Scattering from orientationally disordered molecular crystals

Premises and notation

The crystal consists of N identical rigid molecules, one at each point R_p of a Bravais lattice. A reference point of each molecule is held fixed at its lattice point. The orientation of a molecule is the rotation Ω that carries the molecular frame into the crystal frame. In the molecular frame atom μ sits at the vector d_μ, of length r_μ and direction v_μ. The vector d_μ − d_ν between two atoms has length r_μν and direction v_μν.

We write the scattering vector as Qn, where n is a unit vector and Q = 4π sin θ/λ for wavelength λ and scattering angle 2θ. Each atom has a real amplitude f_μ that may depend on Q but not on n: an X-ray or electron form factor, or a coherent neutron scattering length. We treat coherent single scattering, integrated over energy transfer at fixed Qn, so the intensity is an average over instantaneous configurations. The amplitude of one molecule and the intensity of the crystal are

F(Ω) = Σ_μ f_μ exp(iQ n·Ωd_μ),   (1)

I = ⟨ |Σ_p F(Ω_p) exp(iQ n·R_p)|² ⟩.   (2)

The orientations of different molecules are statistically independent and follow the same probability density W(Ω). This density is taken relative to the normalised uniform distribution of rotations, so W = 1 describes an isotropic rotor. Brackets ⟨…⟩ denote the average with W, and ⟨…⟩₀ the average with W = 1.

The spherical harmonics Y_lm are real and mutually orthogonal, and each has mean square 1 over the unit sphere, so Y₀₀ = 1. For unit vectors u and v the addition theorem and the plane-wave expansion then read

Σ_m Y_lm(u) Y_lm(v) = (2l + 1) P_l(u·v),   (3)

exp(iz n·u) = Σ_lm i^l j_l(z) Y_lm(n) Y_lm(u).   (4)

Here P_l is a Legendre polynomial and j_l a spherical Bessel function, with j₀(z) = (sin z)/z and leading term z^l/(2l + 1)!! at small z. Since j_l(0) = 0 for l ≥ 1, a vector of zero length may be given any direction.

Problem 1. Bragg and diffuse intensity

Split the intensity (2) into a part that contains the lattice sum and a part that does not. Find what an atom at the reference point contributes to the second part.

Solution. Multiplying out the square gives

I = Σ_pq ⟨F(Ω_p) F(Ω_q)*⟩ exp[iQ n·(R_p − R_q)].

For p ≠ q the two orientations are independent, and the average factorises into |⟨F⟩|². Each of the N terms with p = q equals ⟨|F|²⟩. We add and subtract |⟨F⟩|² in these N terms to complete the double sum:

I = |⟨F⟩|² |Σ_p exp(iQ n·R_p)|² + I_D,   (5)

I_D = N [⟨|F|²⟩ − |⟨F⟩|²] = N ⟨|F − ⟨F⟩|²⟩.   (6)

When Qn is a reciprocal lattice vector, all phases in the lattice sum agree and the first term of (5) equals N²|⟨F⟩|². The Bragg intensities therefore measure the mean amplitude. The diffuse intensity I_D contains no lattice sum: it is N times the variance of the amplitude and cannot be negative.

An atom at the reference point adds a term to F that does not depend on Ω. This term enters ⟨F⟩ but cancels in F − ⟨F⟩, so it contributes nothing to I_D.

Problem 2. Isotropic rotors

Evaluate ⟨F⟩ and I_D for W = 1.

Solution. For uniform Ω the direction Ωv of any vector fixed in the molecule is uniform on the sphere. The cosine t = n·Ωv is then uniform between −1 and 1, and

⟨exp(iz n·Ωv)⟩₀ = (1/2) ∫ exp(izt) dt = (sin z)/z = j₀(z),

with the integral taken over that interval. Applied to each term of (1), this gives

⟨F⟩₀ = Σ_μ f_μ j₀(Qr_μ).   (7)

The squared amplitude is

|F|² = Σ_μν f_μ f_ν exp[iQ n·Ω(d_μ − d_ν)].

Because the molecule is rigid, each difference d_μ − d_ν is also a vector fixed in the molecule, and the same average applies:

⟨|F|²⟩₀ = Σ_μν f_μ f_ν j₀(Qr_μν).   (8)

The sum runs over ordered pairs and includes μ = ν. Inserting (7) and (8) into (6) gives the diffuse intensity of independent isotropic rotors,

I_D⁰ = N [ Σ_μν f_μ f_ν j₀(Qr_μν) − (Σ_μ f_μ j₀(Qr_μ))² ].   (9)

The Bragg amplitude thus depends on the distances from the reference point, while the diffuse intensity also contains the distances between atoms. Neither depends on n. At Q = 0 every j₀ equals 1, the two terms of (9) cancel, and I_D⁰ vanishes.

Problem 3. The diffuse intensity order by order

Show that

⟨Y_lm(Ωv) Y_l′m′(Ωv′)⟩₀ = δ_ll′ δ_mm′ P_l(v·v′),   (10)

and use this to write (9) as a sum of non-negative terms.

Solution. A rotation mixes the harmonics of one order among themselves:

Y_lm(Ωv) = Σ_k M^l_mk(Ω) Y_lk(v).

The real matrices M^l are inequivalent irreducible representations of the rotation group, and Schur's orthogonality relations give

⟨M^l_mk M^l′_m′k′⟩₀ = δ_ll′ δ_mm′ δ_kk′/(2l + 1).

The left side of (10) becomes δ_ll′ δ_mm′ Σ_k Y_lk(v) Y_lk(v′)/(2l + 1), and (3) turns this into the right side.

Next we expand every exponential in (1) with (4):

F = Σ_lm i^l Y_lm(n) Σ_μ f_μ j_l(Qr_μ) Y_lm(Ωv_μ).

In ⟨|F|²⟩₀ relation (10) removes all cross terms between different pairs (l, m). The remaining sum Σ_m Y_lm(n)² equals 2l + 1 by (3). The term l = 0 is the square of (7) and cancels in (6), which leaves

I_D⁰ = N Σ_(l≥1) (2l + 1) Σ_μν f_μ f_ν j_l(Qr_μ) j_l(Qr_ν) P_l(v_μ·v_ν).   (11)

By (3) the term of order l equals N Σ_m [Σ_μ f_μ j_l(Qr_μ) Y_lm(v_μ)]², a sum of squares. For an isotropic rotor the order l = 0 makes the Bragg peaks, and the orders l ≥ 1 make the diffuse intensity.

Problem 4. Preferred orientations

Find ⟨F⟩ and ⟨|F|²⟩ for a general density W. Determine how the anisotropy changes the mean of I_D over the directions n at fixed Q.

Solution. For a direction v fixed in the molecule we define

c_lm(v) = ⟨Y_lm(Ωv)⟩,

so that c₀₀ = 1. By orthogonality, the probability per unit solid angle of finding Ωv along u is (1/4π) Σ_lm c_lm(v) Y_lm(u). Averaging (4) for each atom and for each pair of atoms gives

⟨F⟩ = Σ_μ f_μ Σ_lm i^l c_lm(v_μ) j_l(Qr_μ) Y_lm(n),   (12)

⟨|F|²⟩ = Σ_μν f_μ f_ν Σ_lm i^l c_lm(v_μν) j_l(Qr_μν) Y_lm(n).   (13)

The terms l = 0 are (7) and (8), and the anisotropy adds the terms l ≥ 1. The Bragg amplitude requires the direction distributions of the atoms, whereas the diffuse intensity also requires those of the pair vectors.

In the mean over n every Y_lm(n) with l ≥ 1 gives zero, so (13) reduces to (8) for any W. For the other part of (6) we write (12) as Σ_lm i^l B_lm Y_lm(n), with the real coefficients

B_lm = Σ_μ f_μ c_lm(v_μ) j_l(Qr_μ).

The mean of |⟨F⟩|² over n is Σ_lm B_lm², and B₀₀ is the isotropic amplitude (7). Hence

mean of I_D over n = I_D⁰ − N Σ_(l≥1) Σ_m B_lm².   (14)

Preferred orientations therefore cannot raise the direction-averaged diffuse intensity above its isotropic value.

Problem 5. A cubic site

Call a set of atoms of one element at one distance from the reference point a shell. Suppose that the mean density of each shell has the full cubic symmetry m-3m (O_h), with the cube axes as coordinate axes. Find the lowest anisotropic order, its harmonic, and the form of ⟨F⟩.

Solution. The symmetry operations do not mix different orders, so each order of the density must be invariant by itself. Inversion multiplies Y_lm by (−1)^l and removes all odd orders. For even l it remains to impose the 24 rotations of the cube: the identity, 8 rotations by 2π/3, 9 by π and 6 by π/2.

The number of independent invariants of order l is the group average of the character χ_l(φ) = sin[(l + 1/2)φ]/sin(φ/2), namely

[χ_l(0) + 8χ_l(2π/3) + 9χ_l(π) + 6χ_l(π/2)]/24.

For the first even orders this gives

l = 2:  (5 − 8 + 9 − 6)/24 = 0,
l = 4:  (9 + 0 + 9 + 6)/24 = 1,
l = 6:  (13 + 8 + 9 − 6)/24 = 1.

The anisotropy thus starts at l = 4. We call the normalised invariants cubic harmonics K_l and choose them as members of the basis Y_lm.

To construct K₄, put σ(u) = u₁⁴ + u₂⁴ + u₃⁴. The polynomial 5σ − 3|u|⁴ is homogeneous of degree 4 and has cubic symmetry. Its Laplacian is 60|u|² − 60|u|² = 0, so on the unit sphere it is a harmonic of order 4. The sphere means of u₁⁴, u₁⁸ and u₁⁴u₂⁴ are 1/5, 1/9 and 1/105. The mean of σ is therefore 3/5, that of σ² is 1/3 + 2/35, and that of (5σ − 3)² is 16/21. Choosing the sign so that K₄ is positive on the cube axes, we obtain

K₄(u) = (√21/4) [5σ(u) − 3].   (15)

It equals √21/2 along [100], −√21/8 along [110] and −√21/3 along [111].

Let shell s have z_s atoms of amplitude f_s at radius r_s, and let c_l,s be ⟨K_l(Ωv_μ)⟩ averaged over these atoms. With i⁴ = 1 and i⁶ = −1, equation (12) becomes

⟨F⟩ = Σ_s z_s f_s [ j₀(Qr_s) + c₄,s j₄(Qr_s) K₄(n) − c₆,s j₆(Qr_s) K₆(n) + … ].   (16)

Each further invariant adds a term i^l c_l,s j_l(Qr_s) K_l(n) inside the bracket. The start at l = 4 rests on the premise m-3m: at a tetrahedral site -43m the harmonic u₁u₂u₃ is invariant, and a term with l = 3 is allowed.

Problem 6. An octahedral molecule as an isotropic rotor

A molecule has a central atom of amplitude f₀ at the reference point and six ligands of amplitude f₁ at ±re₁, ±re₂ and ±re₃, where the e_b are the unit vectors of the molecular frame. With x = Qr, find ⟨F⟩₀ and I_D⁰, and the leading behaviour of I_D⁰ at small x.

Solution. Equation (7) gives

⟨F⟩₀ = f₀ + 6f₁ j₀(x).   (17)

By Problem 1 the central atom drops out of the diffuse intensity, so we apply (9) to the ligands. Of their 36 ordered pairs, 6 are self pairs, 24 join adjacent ligands at distance r√2, and 6 join opposite ligands at distance 2r. Hence I_D⁰ = N f₁² D₀(x), with

D₀(x) = 6 + 24 j₀(x√2) + 6 j₀(2x) − 36 j₀(x)².   (18)

At large x the Bessel functions decay and D₀ tends to 6, the sum of the self terms.

For small x we use (11). Seen from any ligand, the cosines v_μ·v_ν are 1 once, −1 once and 0 four times, so

D₀(x) = Σ_(l≥1) w_l j_l(x)²,   w_l = 6(2l + 1)[1 + (−1)^l + 4P_l(0)].   (19)

The odd weights vanish, and so does w₂, because P₂(0) = −1/2. From P₄(0) = 3/8 and P₆(0) = −5/16 we find w₄ = 189 and w₆ = 58.5. The leading term of D₀ at small x is therefore w₄x⁸/(9!!)² = x⁸/4725. This start at l = 4 comes from the symmetry of the molecule, since no site anisotropy has entered (19).

Problem 7. The octahedron at a cubic site

For the molecule of Problem 6 assume the model density

W(Ω) = 1 + 9ηU(Ω),   U(Ω) = [2/(3√21)] Σ_b K₄(Ωe_b),   (20)

where b runs from 1 to 3. Show that W is a probability density with cubic symmetry for 0 ≤ η ≤ 1/6. Then find ⟨F⟩ and I_D in closed form.

Solution. The vectors Ωe_b are the columns of the matrix Ω, so (15) gives

U = (5 Σ_ab Ω_ab⁴ − 9)/6.

Cubic rotations of the crystal or of the molecule permute the rows or the columns and change their signs, which leaves U unchanged. The molecule is also centrosymmetric, so the mean ligand density has the symmetry m-3m.

For a unit vector σ lies between 1/3 and 1, and hence −2/3 ≤ U ≤ 1. It follows that W ≥ 1 − 6η ≥ 0 in the stated range. The sphere mean of K₄ is zero, so ⟨U⟩₀ = 0 and W is normalised. The value U = 1 is reached when the bonds lie along the cube axes, and a positive η favours these orientations.

For l ≥ 1 the coefficients are c_lm(v) = 9η ⟨U(Ω) Y_lm(Ωv)⟩₀. By (10) they vanish for every member of the basis other than K₄, and for K₄ they are

⟨K₄(Ωv)⟩ = (6η/√21) Σ_b P₄(e_b·v).

With P₄(t) = (35t⁴ − 30t² + 3)/8, the sum equals (7/8)[5σ(v) − 3] = (√21/6) K₄(v). Therefore

⟨K₄(Ωv)⟩ = η K₄(v).   (21)

The bonds and the vectors between opposite ligands are of type [100] in the molecular frame, and their coefficient is c₄ = η√21/2. Inserting this into the definition of U shows that η = ⟨U⟩. The vectors between adjacent ligands are of type [110], and their coefficient is −c₄/4.

The series (16) now ends at l = 4:

⟨F⟩ = f₀ + 6f₁ [ j₀(x) + c₄ j₄(x) K₄(n) ].   (22)

For the diffuse part we write F = f₀ + f₁A, where the sum A of the six ligand phase factors is real because the ligands come in opposite pairs. Equation (13), with the pair counts of Problem 6, gives

⟨A²⟩ = 6 + 24 [ j₀(x√2) − (c₄/4) j₄(x√2) K₄(n) ] + 6 [ j₀(2x) + c₄ j₄(2x) K₄(n) ].

Subtracting ⟨A⟩² = 36 [ j₀(x) + c₄ j₄(x) K₄(n) ]² yields I_D = N f₁² D, with

D = D₀(x) + 6c₄K₄(n) [ j₄(2x) − j₄(x√2) − 12 j₀(x) j₄(x) ] − 36 c₄² K₄(n)² j₄(x)².   (23)

The term linear in c₄ redistributes intensity among the directions and has zero mean over n. The mean of D is D₀ − 36c₄² j₄(x)², in agreement with (14).

Problem 8. A model of plastic bcc SF₆

Model the crystal as independent regular octahedra with the sulfur atoms fixed on a body-centred cubic lattice. Take an assumed cube edge a = 6.0 Å, an assumed S–F distance r = 1.6 Å, and the density (20) with an assumed η = 0.1. For X-rays assume that both atoms share one form-factor shape g(Q), scaled by the atomic number, so that f₀ = 16 g and f₁ = 9 g. All numbers below belong to this model.

(a) Find the Bragg amplitudes of the reflections 110, 200, 211, 220, 222, 330 and 411, with and without the anisotropy.

(b) Locate the maximum of D₀ between x = 5 and x = 7, and find the diffuse intensity at that Q along [100], [110] and [111].

(c) Treat η as unknown and determine it from a made-up reading T = 1.2 for the ratio of the Bragg intensities at the reciprocal lattice points 411 and 330.

Solution to (a). The bcc lattice is a Bravais lattice, so (5) applies with one molecule per lattice point. The cube edges require Qn = (2π/a)(h₁, h₂, h₃) with integer indices, and the centring vector (a/2)(1, 1, 1) requires h₁ + h₂ + h₃ to be even. For such a reflection

Q = (2π/a) √(h₁² + h₂² + h₃²),   σ(n) = (h₁⁴ + h₂⁴ + h₃⁴)/(h₁² + h₂² + h₃²)².   (24)

The assumed η corresponds to c₄ = 0.229. Equations (15), (17) and (22) then give the following values.

Reflection | Q (Å⁻¹) | K₄(n) | ⟨F⟩₀/g | ⟨F⟩/g
110 | 1.48 | -0.573 | 31.90 | 31.72
200 | 2.09 | 2.291 | 12.65 | 14.87
211 | 2.57 | -0.573 | 5.20 | 4.26
220 | 2.96 | -0.573 | 4.61 | 3.38
222 | 3.63 | -1.528 | 11.71 | 7.92
330 | 4.44 | -0.573 | 21.58 | 20.72
411 | 4.44 | 1.124 | 21.58 | 23.28

For all these reflections j₄(x) is positive, so the change of the amplitude has the sign of K₄(n). The preference of the bonds for the cube axes raises the amplitudes of 200 and 411 and lowers the other five.

Solution to (b). Solving dD₀/dx = 0 with (18) gives x = 5.75, or Q = 3.59 Å⁻¹, where D₀ = 8.10. The term l = 4 of (19) supplies 94.4 % of this value. For isotropic rotors the diffuse intensity at this Q is I_D⁰/(Ng²) = 656 in every direction. With the anisotropy, equation (23) gives

Direction | D | I_D/(Ng²)
[100] | 8.30 | 672
[110] | 7.92 | 642
[111] | 7.52 | 609
mean over n | 8.02 | 650

At this Q the diffuse intensity lies above the isotropic value along [100] and below it along [110] and [111]. All of it comes from the fluorine atoms, because the sulfur atom sits at the reference point.

Compared with D₀ for isotropic rotors, the diffuse intensity D of (23) along [100], [110] and [111] changes only modestly, as the curves against Q show for r = 1.6 Å and η = 0.1. All three directions keep the slow start at small Q and a strong peak near Q = 3.6 Å⁻¹. The term l = 4 of (19), drawn separately, accounts for nearly all of D₀ up to this peak, while the higher orders take over at larger Q.

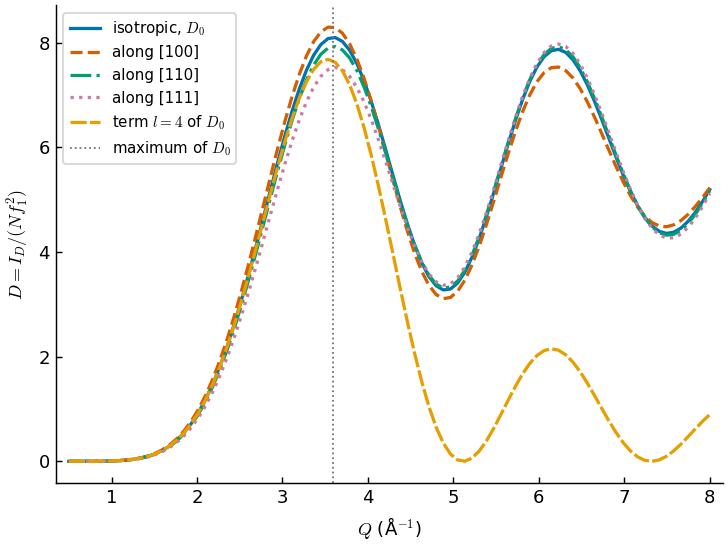

Solution to (c). The reflections 330 and 411 have the same Q, with x = 7.11, so g cancels in their ratio. For isotropic rotors their intensities are equal, whereas the assumed η of part (a) gives a ratio of 1.26.

Both amplitudes are positive throughout 0 ≤ η ≤ 1/6, so their ratio is ρ = √T. Inserting (22) into ⟨F⟩(411) = ρ⟨F⟩(330) gives an equation linear in c₄, with the solution

c₄ = (ρ − 1) [ f₀ + 6f₁ j₀(x) ] / ( 6f₁ j₄(x) [ K₄(411) − ρK₄(330) ] ).   (25)

The reading T = 1.2 yields c₄ = 0.179 and η = 2c₄/√21 = 0.0780. This value lies inside the range for which (20) was shown to be a probability density, and its positive sign means that the S–F bonds of the model prefer the cube axes.